# Bitline development time in a subthreshold SRAM array

## Problem

A model SRAM column operates at a supply voltage of 0.3 V. Its two bitlines are precharged to the supply and then left floating. At time $t=0$ one wordline rises, and the selected cell discharges the read bitline. The other $N-1$ cells are unselected.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Cells per bitline | $N$ | 128 | given |
| Differential needed by the sense amplifier | $\Delta V$ | 50 mV | given |
| Longest permitted development time | $t_{\max}$ | 120 ns | given |
| Read current | $I_r$ | 30 nA | assumed |
| Off-current of one unselected cell | $I_\text{off}$ | 0.1 nA | assumed |
| Bitline capacitance per cell | $c$ | 0.2 fF | assumed |
| Fixed capacitance per bitline | $C_0$ | 5 fF | assumed |
| Largest bitline drop with constant currents | $D$ | 160 mV | assumed |

Premises:

- Both bitlines have the same constant capacitance, and each is at a single potential.
- An unselected cell draws $I_\text{off}$ from the bitline on the side where it stores a 0, and no current from the other bitline.
- The selected cell draws $I_r$ from the read bitline and no current from the complementary one.
- These currents are constant while neither bitline has dropped by more than $D$.

Tasks:

1. Derive the worst-case development time and the leakage limit on $N$.
2. Evaluate the time and both bitline voltages for the given $N$.
3. Find the largest $N$ for which the constant-current premise holds until sensing.
4. Find the largest $N$ that meets $t_{\max}$.

## Solution

### 1. Development time and leakage limit

Each bitline carries the capacitance
$$C = Nc + C_0 .$$

Let $k$ of the unselected cells leak from the complementary bitline and $N-1-k$ from the read bitline. The differential, complementary minus read voltage, then grows at the rate
$$\frac{d(\Delta v)}{dt}=\frac{I_r+(N-1-k)I_\text{off}-kI_\text{off}}{C}.$$

The rate falls as $k$ rises, so the worst case is $k=N-1$: every unselected cell stores the opposite of the selected cell's data. The two bitlines then drop by
$$\delta_\text{read}=\frac{I_r t}{C},\qquad \delta_\text{comp}=\frac{(N-1)I_\text{off}\,t}{C}.$$

Setting $\delta_\text{read}-\delta_\text{comp}=\Delta V$ gives
$$\boxed{t=\frac{(Nc+C_0)\,\Delta V}{I_r-(N-1)I_\text{off}}}$$

A differential of the correct sign requires a positive denominator:
$$N<1+\frac{I_r}{I_\text{off}} .$$

Here $I_r/I_\text{off}$ = 300, so $N$ must be less than 301.

### 2. Values for the given column

The capacitance is
$$C=128\times 0.2\ \text{fF}+5\ \text{fF}=30.6\ \text{fF}.$$

The total leakage is $(N-1)I_\text{off}$ = 12.7 nA, which leaves a net current of 17.3 nA. Hence
$$t=\frac{30.6\ \text{fF}\times 50\ \text{mV}}{17.3\ \text{nA}}=88.4\ \text{ns}.$$

The units agree, since $\text{fF}\cdot\text{mV}/\text{nA}=10^{-18}\ \text{C}/10^{-9}\ \text{A}=10^{-9}\ \text{s}$. Without leakage the time would be $C\Delta V/I_r$ = 51 ns, so leakage lengthens it by a factor of 1.73.

At the sensing instant:

| Bitline | Drop | Voltage |
|---|---|---|
| Read | 86.7 mV | 213 mV |
| Complementary | 36.7 mV | 263 mV |

Both drops are below $D$, so the constant-current premise holds for this column.

### 3. Limit from the constant-current range

The read bitline has the larger drop. Inserting $t$ into $\delta_\text{read}$ cancels the capacitance:
$$\delta_\text{read}=\frac{I_r\,\Delta V}{I_r-(N-1)I_\text{off}}\le D .$$

For $D>\Delta V$ this gives
$$N\le 1+\frac{I_r}{I_\text{off}}\left(1-\frac{\Delta V}{D}\right)=207.2.$$

The largest whole number is $N$ = 207. This bound is stricter than the leakage limit, because the required drop of the read bitline diverges as $N\to 1+I_r/I_\text{off}$.

### 4. Limit from the development time

Below the leakage limit the denominator of $t$ is positive, so $t\le t_{\max}$ can be multiplied out:
$$(Nc+C_0)\,\Delta V\le t_{\max}\left[I_r-(N-1)I_\text{off}\right].$$

Collecting the terms in $N$ gives
$$N\le\frac{t_{\max}(I_r+I_\text{off})-C_0\,\Delta V}{c\,\Delta V+t_{\max}I_\text{off}}=152.8.$$

Numerator and denominator are both charges, so the quotient is a pure number. The largest whole number is $N$ = 152. As a check, $N$ = 152 gives $t$ = 118.8 ns, while $N$ = 153 gives 120.3 ns, which exceeds $t_{\max}$.

The plot below shows the development time against $N$ with worst-case leakage and without leakage, for $\Delta V$ = 50 mV, $I_r$ = 30 nA and the capacitances of the table, up to the constant-current limit $N$ = 207. With $I_\text{off}$ = 0.1 nA the curve bends upward and crosses $t_{\max}$ at the limit just found. Without leakage the time grows only linearly and stays below $t_{\max}$ over the whole range shown.

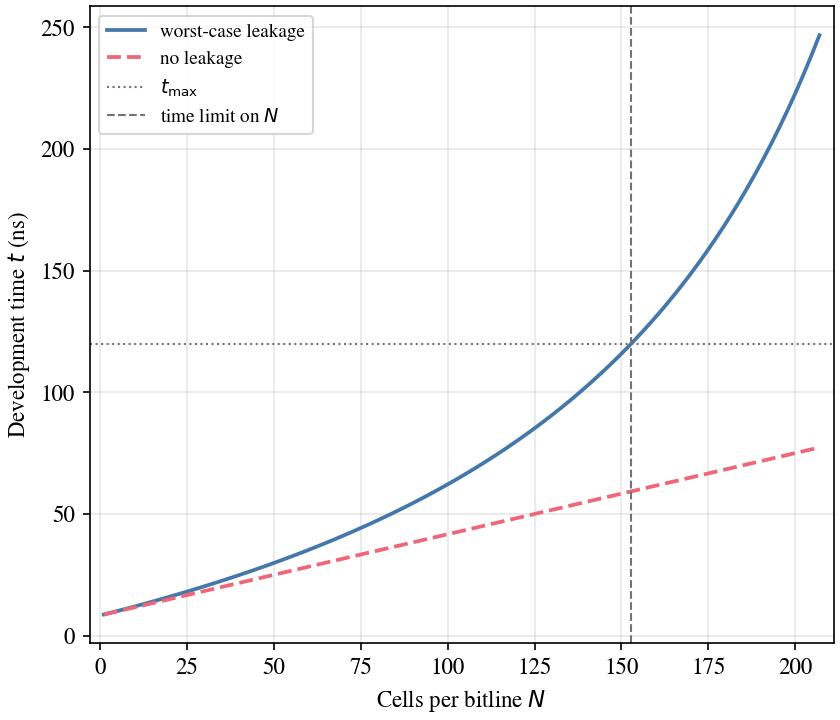

**Answer.** The column with 128 cells per bitline develops its differential in 88.4 ns. The time limit is the strictest of the three bounds and allows at most 152 cells per bitline in this model.